# Fixed-volume and fixed-pressure formation energy

**Student:** I have two formation energies for one defect in one supercell. For the first I froze the cell vectors, for the second I let them relax. The numbers differ, so one of them must be wrong.

**Lecturer:** They are values of the same energy function at two different cell strains. We can derive the difference from the stress of the frozen cell. First the premises and conventions.

1. The perfect supercell has volume $\Omega$ and is free of stress. The defect cell starts from the same cell vectors and contains one neutral defect. The external pressure is zero, so enthalpy equals energy.
2. The cell vectors change as $\mathbf a\to(1+\varepsilon)\mathbf a$, with a small symmetric strain $\varepsilon$. At each strain the atoms are relaxed, and $E(\varepsilon)$ is the resulting energy, a smooth function near $\varepsilon=0$.
3. $E_V$ is the formation energy at $\varepsilon=0$. "Fixed volume" here means that the whole cell is fixed, its shape included. $E_p$ is the formation energy at the minimum of $E(\varepsilon)$ near $\varepsilon=0$.
4. Tension is positive. The residual stress of the frozen defect cell is
$$\sigma_{ij}=\frac1\Omega\left.\frac{\partial E}{\partial\varepsilon_{ij}}\right|_{\varepsilon=0},$$
where $\varepsilon_{ij}$ and $\varepsilon_{ji}$ count as separate variables. Repeated indices are summed, and $A:B=A_{ij}B_{ij}$.

**Student:** A formation energy also contains a bulk energy and chemical potentials. Don't those change when the cell relaxes?

**Lecturer:** The bulk reference is the stress-free perfect cell in both cases, and the reservoirs that fix the chemical potentials are the same. These terms cancel:
$$E_V-E_p=E(0)-\min_\varepsilon E(\varepsilon).$$

## The elastic dipole

**Lecturer:** Split the energy into that of the perfect cell and the rest, $E(\varepsilon)=E_{\rm bulk}(\varepsilon)+D(\varepsilon)$. The perfect cell is free of stress at $\varepsilon=0$, so its expansion has no linear term:
$$E_{\rm bulk}(\varepsilon)=E_{\rm bulk}(0)+\frac{\Omega}{2}\,\varepsilon:C:\varepsilon+\dots$$
Here $C$ is the stiffness tensor of the perfect crystal. The defect part does have a linear term, and its coefficient defines the elastic dipole $P$:
$$D(\varepsilon)=D(0)-P:\varepsilon+\dots,\qquad P_{ij}=-\left.\frac{\partial D}{\partial\varepsilon_{ij}}\right|_{0}.$$
Since $\partial E_{\rm bulk}/\partial\varepsilon_{ij}$ vanishes at $\varepsilon=0$, the derivative of $D$ equals that of $E$, and premise 4 gives
$$P_{ij}=-\Omega\,\sigma_{ij}.$$

**Student:** I would have guessed a plus sign. A defect that pushes outward should have a positive stress.

**Lecturer:** Apply the convention. If the defect pushes outward, stretching the cell lowers the energy, so $\partial E/\partial\varepsilon<0$. The stress is then negative, which means compression, and the minus sign makes $P$ positive.

**Student:** You dropped terms. The defect can change the stiffness of the cell, and the crystal has cubic terms in the strain.

**Lecturer:** Let us find the order at which they enter. Write the quadratic term of $D$ as $-\tfrac12\varepsilon:\alpha:\varepsilon$ and the cubic term of $E_{\rm bulk}$ as $\tfrac{\Omega}{6}C^{(3)}\varepsilon\varepsilon\varepsilon$. Take as a further premise that the expansion coefficients of $D$, among them $P$ and $\alpha$, do not depend on $\Omega$. With $\varepsilon=e/\Omega$,
$$E-E(0)=\frac1\Omega\Big[-P:e+\tfrac12e:C:e\Big]+\frac1{\Omega^2}\Big[-\tfrac12e:\alpha:e+\tfrac16C^{(3)}eee\Big]+O(\Omega^{-3}).$$
The second bracket shifts the minimising $e$ by an amount of order $1/\Omega$. The first bracket is stationary at its own minimum, so this shift changes it at order $1/\Omega^2$, which contributes to the energy at order $1/\Omega^3$. Your terms therefore first enter the minimum energy at order $1/\Omega^2$. We keep the order $1/\Omega$:
$$E(\varepsilon)=E(0)-P:\varepsilon+\frac{\Omega}{2}\,\varepsilon:C:\varepsilon .$$

## Relaxing the cell

**Lecturer:** The derivative must vanish at the minimum:
$$-P+\Omega\,C:\varepsilon^*=0\quad\Rightarrow\quad\varepsilon^*=\frac{S:P}{\Omega}.$$
The compliance $S$ is the inverse of $C$ on symmetric tensors. It exists because we take the crystal to be elastically stable, so that $C$ is positive definite. For the same reason the stationary point is a minimum. Now insert $\Omega\,C:\varepsilon^*=P$ into the energy:
$$E(\varepsilon^*)-E(0)=-P:\varepsilon^*+\tfrac12\varepsilon^*:P=-\tfrac12P:\varepsilon^*.$$
Hence
$$\boxed{E_V-E_p=\frac{P:S:P}{2\Omega}=\frac{\Omega}{2}\,\sigma:S:\sigma}$$
The second form follows from $P=-\Omega\sigma$. The difference is positive whenever the residual stress is not zero.

**Student:** I object to the factor one half. The cell has stress $-P/\Omega$ and moves through the strain $\varepsilon^*$. Volume times stress times strain gives $-P:\varepsilon^*$, which is twice your result.

**Lecturer:** That product treats the stress as constant, but it falls as the cell relaxes. Follow the path $\varepsilon=s\,\varepsilon^*$ with $s$ from 0 to 1. To the order we keep, the stress on the path is
$$\sigma(s)=-\frac P\Omega+s\,C:\varepsilon^*=-(1-s)\frac P\Omega .$$
It reaches zero at $s=1$, as a relaxed cell requires. The energy change is
$$\Omega\int_0^1\sigma(s):\varepsilon^*\,ds=-P:\varepsilon^*\int_0^1(1-s)\,ds=-\tfrac12P:\varepsilon^* .$$

## The octahedral interstitial

**Student:** My defect is carbon on an octahedral site of body-centred cubic iron. Must I carry six components of $P$?

**Lecturer:** Symmetry leaves two. With cubic lattice parameter $a$, the site is the centre of a cube face. Take the face normal as the $z$ axis. Two iron sites lie at distance $a/2$ along $\pm z$, and four lie at distance $a/\sqrt2$ in the plane of the face. A rotation by a quarter turn about $z$ through the site maps the lattice onto itself. We take a cubic supercell with its edges along the cube axes, and we assume that the energy of the relaxed defect keeps this symmetry. Then $P$ must equal its rotated copy:
$$\begin{pmatrix}P_{xx}&P_{xy}&P_{xz}\\P_{xy}&P_{yy}&P_{yz}\\P_{xz}&P_{yz}&P_{zz}\end{pmatrix}=\begin{pmatrix}P_{yy}&-P_{xy}&-P_{yz}\\-P_{xy}&P_{xx}&P_{xz}\\-P_{yz}&P_{xz}&P_{zz}\end{pmatrix}.$$
The diagonal gives $P_{xx}=P_{yy}$. The $xy$ entry gives $P_{xy}=-P_{xy}$, so it vanishes. The last column gives $P_{xz}=-P_{yz}$ and $P_{yz}=P_{xz}$, so both vanish. What remains is a tetragonal dipole, described by
$$\bar P=\frac{\operatorname{tr}P}{3}=\frac{2P_{xx}+P_{zz}}3,\qquad \Delta P=P_{zz}-P_{xx}.$$

**Student:** Then I still have to invert the stiffness tensor.

**Lecturer:** A split into volume and shape does it for you. Let $\theta=\operatorname{tr}\varepsilon$, which is the relative volume change to first order, and write $\varepsilon_{ij}=\tfrac13\theta\,\delta_{ij}+\varepsilon'_{ij}$ with $\operatorname{tr}\varepsilon'=0$. The off-diagonal strains cost the energy density $2C_{44}(\varepsilon_{yz}^2+\varepsilon_{xz}^2+\varepsilon_{xy}^2)$. No component of $P$ couples to them, and $C_{44}>0$ by stability, so they are zero at the minimum. For diagonal strains the energy density of a cubic crystal is
$$w=\tfrac12C_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx}).$$
The bracket after $C_{12}$ equals $\tfrac12(\theta^2-\varepsilon:\varepsilon)$, so
$$w=\tfrac12(C_{11}-C_{12})\,\varepsilon:\varepsilon+\tfrac12C_{12}\theta^2 .$$
Now use $\varepsilon:\varepsilon=\tfrac13\theta^2+\varepsilon':\varepsilon'$ and collect terms:
$$w=\tfrac12K\theta^2+\tfrac12(C_{11}-C_{12})\,\varepsilon':\varepsilon',\qquad K=\frac{C_{11}+2C_{12}}3 .$$
The dipole splits in the same way, $P_{ij}=\bar P\delta_{ij}+P'_{ij}$, where $P'$ is diagonal with entries $\Delta P\,(-\tfrac13,-\tfrac13,\tfrac23)$. The cross terms vanish because $\varepsilon'$ and $P'$ have no trace, which leaves $P:\varepsilon=\bar P\theta+P':\varepsilon'$. Volume and shape have decoupled, and each can be minimised alone:
$$\theta^*=\frac{\bar P}{\Omega K},\qquad \varepsilon'^*=\frac{P'}{\Omega\,(C_{11}-C_{12})}.$$
The volume change of the cell is
$$\Delta V=\Omega\theta^*=\frac{\bar P}K=\frac{\operatorname{tr}P}{3K}.$$

**Student:** And the energy?

**Lecturer:** Each part contributes half of dipole times strain. The volume part is $\tfrac12\bar P\theta^*=\bar P^2/(2\Omega K)=K\Delta V^2/(2\Omega)$. For the shape part we need $P':P'=\Delta P^2(\tfrac19+\tfrac19+\tfrac49)=\tfrac23\Delta P^2$. Together,
$$\boxed{E_V-E_p=\frac{K\,\Delta V^2}{2\Omega}+\frac{\Delta P^2}{3\,\Omega\,(C_{11}-C_{12})}}$$

**Student:** My notes have the first term alone.

**Lecturer:** That is the whole difference for a pure dilatation centre, for which $P_{ij}=\bar P\delta_{ij}$. In that case $\Delta P=0$ and the second term drops out. The octahedral site does not force $\Delta P$ to vanish, so here the second term stays.

**Student:** Suppose I hold the volume but let the shape relax. Which term do I lose?

**Lecturer:** Call that formation energy $E_{\rm s}$. Setting $\theta=0$ and minimising over $\varepsilon'$ releases the shape part, so
$$E_V-E_{\rm s}=\frac{\Delta P^2}{3\Omega(C_{11}-C_{12})},\qquad E_{\rm s}-E_p=\frac{K\Delta V^2}{2\Omega}.$$
The formula in your notes is therefore the remaining difference for a tetragonal defect whose cell shape has already been relaxed at constant volume.

## What the difference says about cell size

**Student:** So $E_p$ is the corrected value, and I may call it the energy of the isolated defect?

**Lecturer:** The derivation does not give you that. With $P$ independent of $\Omega$, the difference falls as $1/\Omega$. If one of the two energies has a limit for large cells, the other has the same limit. But add to both energies any function $g(\Omega)$ that tends to zero: the difference is unchanged, while the distance of each energy from the limit changes. The difference therefore converts one boundary condition into the other and leaves the distance to the limit open.

## Carbon in iron, with numbers

**Student:** Then let us convert. What do I need?

**Lecturer:** The stiffness, the cell volume and the residual stress. For iron we use the compiled values $C_{11}=$ 232.2 GPa and $C_{12}=$ 135.6 GPa at 300 K (listed by Sha 2006), and take them as the stiffness of our model. They give $K=$ 168 GPa. The rest is assumed: a cubic cell with an edge of 1.15 nm, and residual stresses $\sigma_{xx}=\sigma_{yy}=$ −0.85 GPa and $\sigma_{zz}=$ −1.9 GPa. The results below belong to this model.

**Student:** The volume is $\Omega=$ 1.52 nm³. From $P=-\Omega\sigma$ I get $P_{xx}=P_{yy}=$ 8.07 eV and $P_{zz}=$ 18.0 eV. So $\bar P=$ 11.4 eV and $\Delta P=$ 9.97 eV.

**Lecturer:** Now the relaxed cell.

**Student:** The volume grows by $\Delta V=$ 0.0109 nm³. The strains are $\varepsilon_{zz}=$ 0.963 % and $\varepsilon_{xx}=\varepsilon_{yy}=$ −0.124 %. That second one is negative! The defect pushes outward along $x$, and the cell shrinks along $x$. I must have lost a sign.

**Lecturer:** Check it against the formula. The split gives
$$\varepsilon_{xx}=\frac1{3\Omega}\left[\frac{\bar P}K-\frac{\Delta P}{C_{11}-C_{12}}\right].$$
This is negative when the second term in the bracket exceeds the first, as it does here. Through the elastic coupling $C_{12}$, the pushes along $y$ and $z$ together draw the cell in along $x$ by more than the push along $x$ moves it out.

**Student:** Then the energies. The volume term is 40.7 meV and the shape term is 36.1 meV, so
$$E_V-E_p=\frac{K\Delta V^2}{2\Omega}+\frac{\Delta P^2}{3\Omega(C_{11}-C_{12})}$$
comes to 76.8 meV. The term missing from my notes is more than two fifths of the total.

The curve of the full difference touches the level of the volume term only at $\Delta P=0$ and rises above it for either sign of $\Delta P$. It shows $E_V-E_p$ against $\Delta P$, with $\bar P=$ 11.4 eV, $\Omega=$ 1.52 nm³ and the stiffness held fixed. At the vertical line, which marks the $\Delta P$ of our model, the gap between the two is the shape term.

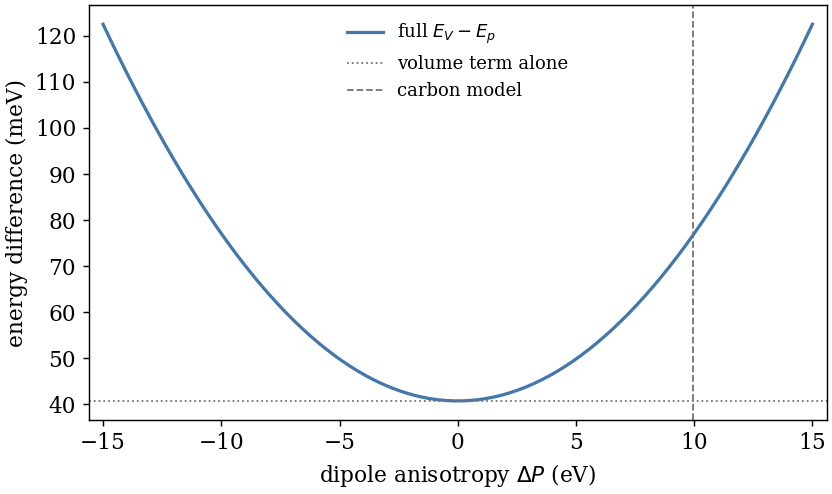

**Lecturer:** And if you double the cell edge while $P$ stays the same?

**Student:** $\Omega$ grows eightfold, so the difference falls to 9.61 meV. My two formation energies were both right, each for its own boundary condition.